# Intensity profile under combined one- and two-photon absorption

Consider a short laser pulse that enters a semiconductor and loses energy there by two routes at once: single photons are absorbed at a rate proportional to the intensity, and pairs of photons at a rate proportional to its square. The resulting depth profile fixes where an annealing pulse deposits its energy. This tutorial derives the profile in closed form, and from it the absorbed power density and the share of each route.

## 1. Premises and conventions

**Geometry.** The semiconductor fills the half-space $z \ge 0$, with $z$ measured inward from its surface. The light is a plane wave at normal incidence, uniform across the surface, and it travels in the $+z$ direction. There is no backward wave.

**Intensity.** $I$ is the power per unit area, averaged over an optical cycle. $I_0>0$ is its value just inside the surface, so reflection at the surface has already been subtracted.

**Absorption.** Light of frequency $\nu$ is removed by two kinds of event. Per unit volume and time there are

$$R_1 = K_1 I, \qquad R_2 = K_2 I^2$$

one-photon and two-photon events, respectively. A one-photon event removes the energy $h\nu$, a two-photon event $2h\nu$. No other loss acts; in particular, absorption by the generated carriers is left out of the model.

**Coefficients.** The absorption coefficients are defined through the energy removed:

$$\alpha = h\nu K_1, \qquad \beta = 2h\nu K_2 .$$

Here $\alpha$ has the dimension of an inverse length and $\beta$ that of a length per power. Both are positive and constant in depth and time. The factor 2 belongs to $\beta$ in this convention, so the event rates in terms of the coefficients are

$$R_1=\frac{\alpha I}{h\nu}, \qquad R_2=\frac{\beta I^2}{2h\nu}. \tag{1}$$

**Propagation.** The pulse moves with a constant velocity $v$, and its energy per unit volume is $I/v$.

## 2. From the energy balance to an ordinary differential equation

The power absorbed per unit volume is

$$Q = h\nu R_1 + 2h\nu R_2 = \alpha I + \beta I^2 .$$

Consider a thin layer between $z$ and $z+dz$. Its stored energy changes through the difference between inflow and outflow, and through absorption. Per unit volume this balance reads

$$\frac{1}{v}\frac{\partial I}{\partial t} + \frac{\partial I}{\partial z} = -\alpha I - \beta I^2 . \tag{2}$$

The time derivative disappears when each slice of the pulse is followed on its way. Introduce the retarded time $\tau = t - z/v$ and write $I(z,t)=J(z,\tau)$. The chain rule gives

$$\frac{\partial I}{\partial t}=\frac{\partial J}{\partial \tau}, \qquad
\frac{\partial I}{\partial z}=\frac{\partial J}{\partial z}-\frac{1}{v}\frac{\partial J}{\partial \tau}.$$

In the left side of (2) the two terms with $\partial J/\partial\tau$ cancel, and $\partial J/\partial z$ at fixed $\tau$ remains. Each slice therefore obeys an ordinary differential equation. With $\tau$ held fixed, and the symbol $I$ used again for the intensity of the slice,

$$\frac{dI}{dz} = -\alpha I - \beta I^2, \qquad I(0)=I_0 . \tag{3}$$

For a pulse, $I_0$ is the value $I_0(\tau)$ that belongs to the slice. For a steady beam it is a constant.

## 3. Turning the equation into a linear one

Equation (3) is nonlinear, but division by $I^2$ makes it linear in $1/I$. The division requires $I\neq 0$. This holds at every finite depth: the right side of (3) is a polynomial in $I$, so solutions are unique, and $I=0$ is itself a solution. A solution that starts at $I_0>0$ cannot meet it.

Define $u = 1/I$. Then

$$\frac{du}{dz} = -\frac{1}{I^2}\frac{dI}{dz} = \frac{\alpha}{I}+\beta = \alpha u + \beta .$$

Move $\alpha u$ to the left and multiply by $e^{-\alpha z}$. The left side becomes the derivative of a product:

$$\frac{d}{dz}\left(u\,e^{-\alpha z}\right) = \beta\, e^{-\alpha z}.$$

Integrate from the surface to depth $z$, with $u(0)=1/I_0$:

$$u(z)\,e^{-\alpha z} - \frac{1}{I_0} = \beta L(z), \qquad
L(z) = \int_0^z e^{-\alpha s}\,ds = \frac{1-e^{-\alpha z}}{\alpha}. \tag{4}$$

The length $L(z)$ is an effective path for two-photon absorption. It is at most $z$, because the integrand is at most 1.

## 4. The profile

Solving (4) for $I=1/u$ gives

$$I(z) = \frac{I_0\,e^{-\alpha z}}{1+\beta I_0 L(z)} . \tag{5}$$

Multiplication of numerator and denominator by $\alpha$ yields the form

$$\boxed{\,I(z) = \frac{\alpha I_0\, e^{-\alpha z}}{\alpha + \beta I_0\left(1-e^{-\alpha z}\right)}\,} \tag{6}$$

Substitution confirms it. Let $D(z)=1+\beta I_0 L(z)$ be the denominator in (5). Since $dL/dz=e^{-\alpha z}$,

$$\frac{1}{D}\frac{dD}{dz} = \frac{\beta I_0 e^{-\alpha z}}{D} = \beta I . \tag{7}$$

The logarithmic derivative of (5) is then

$$\frac{1}{I}\frac{dI}{dz} = -\alpha - \frac{1}{D}\frac{dD}{dz} = -\alpha - \beta I ,$$

which is (3) divided by $I$. At $z=0$ we have $L=0$ and $I=I_0$. Because $D\ge 1$, the expression is finite for all $z\ge 0$.

## 5. Limits and bounds

It helps to write the reciprocal of (5) as a sum:

$$\frac{1}{I(z)} = \frac{e^{\alpha z}}{I_0} + \beta\,\frac{e^{\alpha z}-1}{\alpha}
= \frac{e^{\alpha z}}{I_0} + \beta\int_0^z e^{\alpha s}\,ds . \tag{8}$$

**One-photon absorption alone.** For $\beta\to 0$ the second term vanishes and $I\to I_0e^{-\alpha z}$, the Beer–Lambert law.

**Two-photon absorption alone.** Let

$$I_{2}(z) = \frac{I_0}{1+\beta I_0 z}.$$

Since $e^{\alpha z}\ge 1$ and $e^{\alpha s}\ge 1$, equation (8) gives $1/I \ge 1/I_0+\beta z = 1/I_2$. Since $L(z)\le z$, equation (5) gives $I\ge I_2e^{-\alpha z}$. Together,

$$I_2(z)\,e^{-\alpha z} \le I(z) \le I_2(z). \tag{9}$$

As $\alpha\to 0$ at fixed $z$, the lower bound approaches the upper one, so

$$\lim_{\alpha\to 0} I(z) = \frac{I_0}{1+\beta I_0 z}.$$

The apparent form $0/0$ in (6) is thus resolved. The bounds also give the error: replacing $I$ by $I_2$ overestimates the intensity by at most the fraction $1-e^{-\alpha z}$ of $I_2$.

**Great depth.** As $z\to\infty$, $L\to 1/\alpha$, and therefore

$$I(z)\,e^{\alpha z} \to \frac{I_0}{1+\beta I_0/\alpha}.$$

The tail decays like a Beer–Lambert profile, but with a reduced apparent surface intensity. Extrapolating the tail to $z=0$ underestimates $I_0$ by the factor $1+\beta I_0/\alpha$.

**High surface intensity.** The first term in (8) is positive. Dropping it gives, for $z>0$,

$$I(z) < \frac{\alpha}{\beta\left(e^{\alpha z}-1\right)} .$$

This ceiling does not contain $I_0$. Raising the incident intensity cannot lift the intensity at a given depth above it.

**Effect of a larger $\alpha$.** Both terms on the right of (8) grow with $\alpha$ at fixed $z>0$. If heating raises $\alpha$ while $\beta$ and $I_0$ stay the same, the intensity falls at every depth below the surface.

## 6. Quantities for annealing

### Depth at which a given fraction remains

Set $I=fI_0$ with $0<f<1$ in (8) and multiply by $\alpha I_0$:

$$\frac{\alpha}{f} = \alpha e^{\alpha z}+\beta I_0\left(e^{\alpha z}-1\right).$$

Solving for $e^{\alpha z}$ and taking the logarithm gives

$$z_f = \frac{1}{\alpha}\ln\frac{\alpha/f+\beta I_0}{\alpha+\beta I_0}. \tag{10}$$

The intensity has halved at $z_{1/2}$, where $\alpha/f = 2\alpha$.

### Where the two routes absorb equally

The terms $\alpha I$ and $\beta I^2$ are equal at the intensity $I_\times=\alpha/\beta$. Above it two-photon absorption removes more power, below it one-photon absorption does. If $I_0>I_\times$, the crossing lies inside the material. Inserting $f=\alpha/(\beta I_0)$ in (10) locates it:

$$z_\times = \frac{1}{\alpha}\ln\frac{2\beta I_0}{\alpha+\beta I_0}. \tag{11}$$

If $I_0<I_\times$, one-photon absorption removes more power at every depth, because $I$ decreases with $z$.

### Absorbed power density

From (6),

$$\alpha+\beta I = \frac{\alpha(\alpha+\beta I_0)}{\alpha+\beta I_0(1-e^{-\alpha z})}.$$

Multiplication by $I$ gives the absorbed power per unit volume:

$$Q(z) = \frac{\alpha^2 I_0(\alpha+\beta I_0)\,e^{-\alpha z}}{\left[\alpha+\beta I_0(1-e^{-\alpha z})\right]^2}. \tag{12}$$

At the surface this reduces to $Q(0)=\alpha I_0+\beta I_0^2$.

### Division of the absorbed power

Equation (7) says that $\beta I$ is the derivative of $\ln D$. Hence the power per unit area absorbed by one-photon events down to depth $z$ is

$$P_1(z) = \int_0^z \alpha I\,ds = \frac{\alpha}{\beta}\ln\left[1+\beta I_0L(z)\right].$$

In the half-space all the entering power is absorbed, since $I\to 0$ as $z\to\infty$. With $L\to1/\alpha$ and the ratio $r=\beta I_0/\alpha$, the shares are

$$\frac{P_1}{I_0} = \frac{\ln(1+r)}{r}, \qquad
\frac{P_2}{I_0} = 1-\frac{\ln(1+r)}{r}. \tag{13}$$

The one-photon share can also be written as $\int_0^1 ds/(1+rs)$, whose integrand decreases with $r$ for $s>0$. A higher $\alpha$ lowers $r$ and so moves energy from the two-photon route to the one-photon route.

### From intensity to fluence

For a pulse, (5) applies to each slice with its own $I_0(\tau)$. The fluence, or energy per unit area, at depth $z$ is

$$F(z)=\int g\big(I_0(\tau)\big)\,d\tau, \qquad g(x)=\frac{e^{-\alpha z}x}{1+\beta L x}.$$

The second derivative,

$$g''(x) = -\frac{2\beta L\,e^{-\alpha z}}{(1+\beta Lx)^3},$$

is negative for $z>0$, so $g$ is concave. Let the pulse be confined to a window of duration $t_p$ and carry the fluence $F_0$ just inside the surface. Jensen's inequality then gives

$$F(z)\le t_p\,g(F_0/t_p).$$

Equality holds for a pulse of constant intensity in the window. Among all pulse shapes with the same $F_0$ and $t_p$, the flat one therefore delivers the largest fluence to a given depth.

## 7. Illustration: heated silicon under near-infrared light

Consider a model of silicon held uniformly at 600 K and irradiated at a vacuum wavelength of 1030 nm. The photon energy is $h\nu=$ 1.20 eV. The selected pulse slice has $I_0=$ 10¹¹ W/cm² just inside the surface.

The coefficients are assumed parameters of the model. The one-photon coefficient is assumed to be $\alpha=$ 300 cm⁻¹ at 600 K, raised from an assumed 30 cm⁻¹ at 300 K. The two-photon coefficient is assumed to be $\beta=$ 2 × 10⁻⁹ cm/W at both temperatures. The results below belong to this model.

**Which route leads.** The ratio $r=\beta I_0/\alpha$ is 0.667 in the hot model and 6.67 in the cold one. The crossing intensity $I_\times=\alpha/\beta$ is 1.50 × 10¹¹ W/cm² when hot, which exceeds $I_0$. One-photon absorption thus removes more power at every depth. In the cold model $I_\times$ is 1.50 × 10¹⁰ W/cm², below $I_0$, and two-photon absorption leads down to $z_\times=$ 184 µm by (11).

**Profile.** Equation (6) gives the fractions $I/I_0$ in the table. The two middle columns use the hot values with one route switched off.

| Depth (µm) | Hot, both routes | Hot, one-photon alone | Two-photon alone | Cold, both routes |
|---:|---:|---:|---:|---:|
| 10 | 0.632 | 0.741 | 0.833 | 0.811 |
| 30 | 0.291 | 0.407 | 0.625 | 0.581 |
| 100 | 0.0305 | 0.0498 | 0.333 | 0.272 |

In each row the hot value is at least the product of the two middle columns, as (9) requires. It is also below the cold value, as the monotonic dependence on $\alpha$ requires.

The intensity fraction $I/I_0$ is plotted on a logarithmic scale against depth, with $I_0=$ 10¹¹ W/cm² and $\beta=$ 2 × 10⁻⁹ cm/W held fixed, and with $\alpha=$ 300 cm⁻¹ for the hot model and 30 cm⁻¹ for the cold one. With both routes, the hot curve first drops away from the one-photon line and then runs nearly parallel to it, which is the reduced Beer–Lambert tail. The cold curve starts close to the two-photon curve and falls increasingly below it with depth.

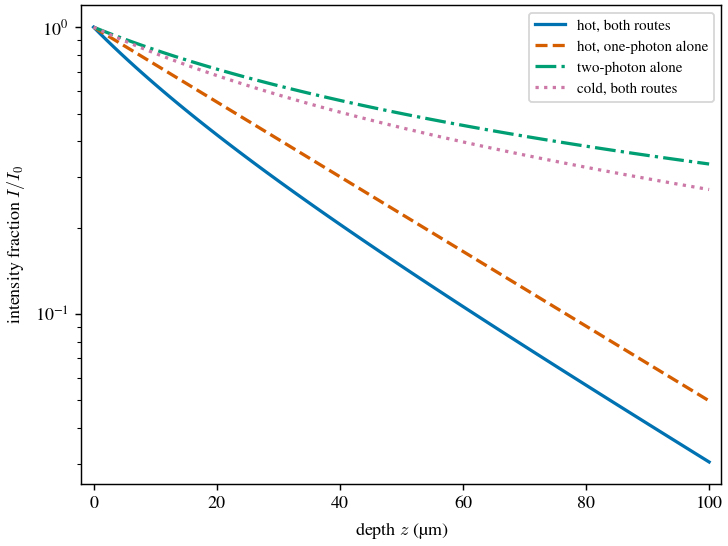

**Half-intensity depth.** Equation (10) with $f=1/2$ gives 15.7 µm when hot and 40.9 µm when cold. With one-photon absorption alone, the hot value would be $\ln 2/\alpha=$ 23.1 µm.

**Energy deposition.** The absorbed power density at the surface is 5.00 × 10¹³ W/cm³ when hot and 2.30 × 10¹³ W/cm³ when cold. By (1), the hot surface undergoes 1.56 × 10³² one-photon and 5.19 × 10³¹ two-photon events per cm³ and second.

Over the whole half-space, (13) assigns the fraction 0.234 of the entering power to two-photon absorption in the hot model, against 0.694 in the cold one. The assumed rise of $\alpha$ therefore concentrates the deposition nearer the surface and shifts it toward one-photon absorption.